A self-consistent calculation for eight electrons in a one-dimensional model trap, with a density functional chosen for illustration, mixes its current density matrix with a newly built one. The mixing fraction $\lambda$ runs from 0 (old) to 1 (new) along a straight segment, and the best $\lambda$ is where the energy is lowest. Two rules estimate it from data at the segment's ends: a parabola uses the two slopes, a cubic also the two energies. The step error is the distance of each estimate from the exact minimum. Panel (a) plots it against a length, panel (b) against an energy slope, $-s_0=-dE/d\lambda$ at $\lambda=0$.

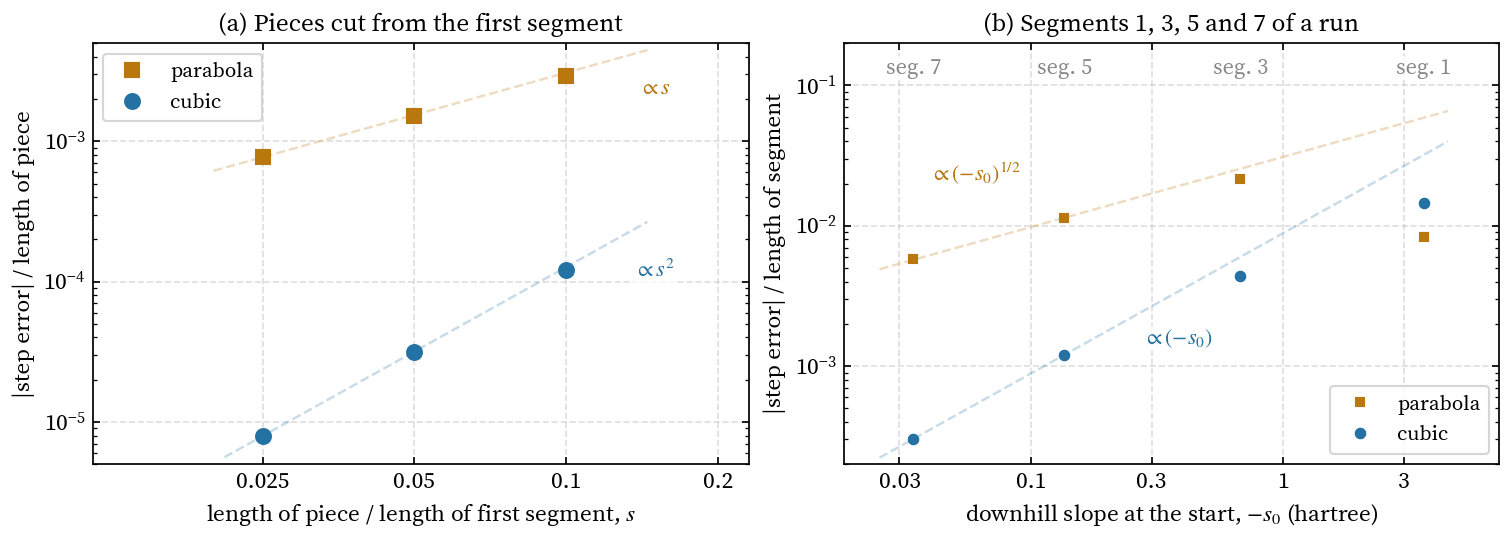

**Your task**

1. Using only the steepness of the dashed lines, identify the power $k$ in $-s_0\propto(\text{length})^k$.
2. Order segments 3, 5 and 7 by length.
3. One segment does not fit the pattern. Is its direction to blame, or its length?

**Line of reasoning**

*The power.* In (a), doubling the length of a piece doubles the parabola's relative error and quadruples the cubic's. In (b), go from segment 7 to segment 5: the slope grows about fourfold, the orange points rise by a factor of about two and the blue ones by about four. Now eliminate the error. The parabola pairs length with $(-s_0)^{1/2}$; the cubic pairs length squared with $-s_0$. Both give $k=2$.

The two powers of length have separate origins. Near a minimum, the energy gradient at the start is proportional to the distance still to go, which is a fixed fraction of the segment. That is one factor. The second comes from $\lambda$ itself: it always runs from 0 to 1, so a longer segment covers more ground per unit of $\lambda$. This is also why $s_0$ is in hartree, with no length in its unit.

*The order.* A slope can now serve as a ruler, provided that the segments compared have similar curvature and a similar relative position of the minimum. Segment 5 is then about $\sqrt4=2$ times as long as segment 7. Segment 3 is longer again: its slope is five times that of segment 5, which gives a length ratio of $\sqrt5\approx2.2$.

The errors offer a second ruler. From segment 5 to segment 3 the parabola's error grows by about 1.9, and the cubic's by about 3.7, whose square root is also 1.9. The two rules agree with each other and fall a little short of the slope's verdict, which is why both points of segment 3 sit just below their lines. A different curvature along this segment or corrections to the simple powers could cause this; the plot does not separate them. The order 3, 5, 7, from longest to shortest, is the same by either ruler.

*The odd one out.* Under "seg. 1" the colours have changed places. Panel (a) can settle the cause, because its pieces were cut from this very segment. They have the same direction, yet they follow the simple powers, with orange far above blue. So direction alone cannot be to blame: length is.

You can also find out which rule departs from its power law. Start at $s=0.1$ in (a) and extend each law to the whole segment, $s=1$. The parabola's error should grow tenfold, to about 0.03, and the cubic's a hundredfold, to about 0.012. Even at full length, orange should still be on top. Compare these forecasts with the two points of segment 1 in (b). The blue point is close to its forecast; read off how far the orange one lies below its own.

The exchange therefore comes mainly from a parabola that does better than its power law, rather than from a cubic that does much worse. The parabola's error is a weighted average of the energy's third derivative along the segment. Over the full length that derivative changes sign, so its contributions partly cancel. On a short piece it is nearly constant, and no such cancellation helps.

**Answer:** $k=2$; segment 3 is the longest of the three and segment 7 the shortest; segment 1 breaks the pattern because of its length.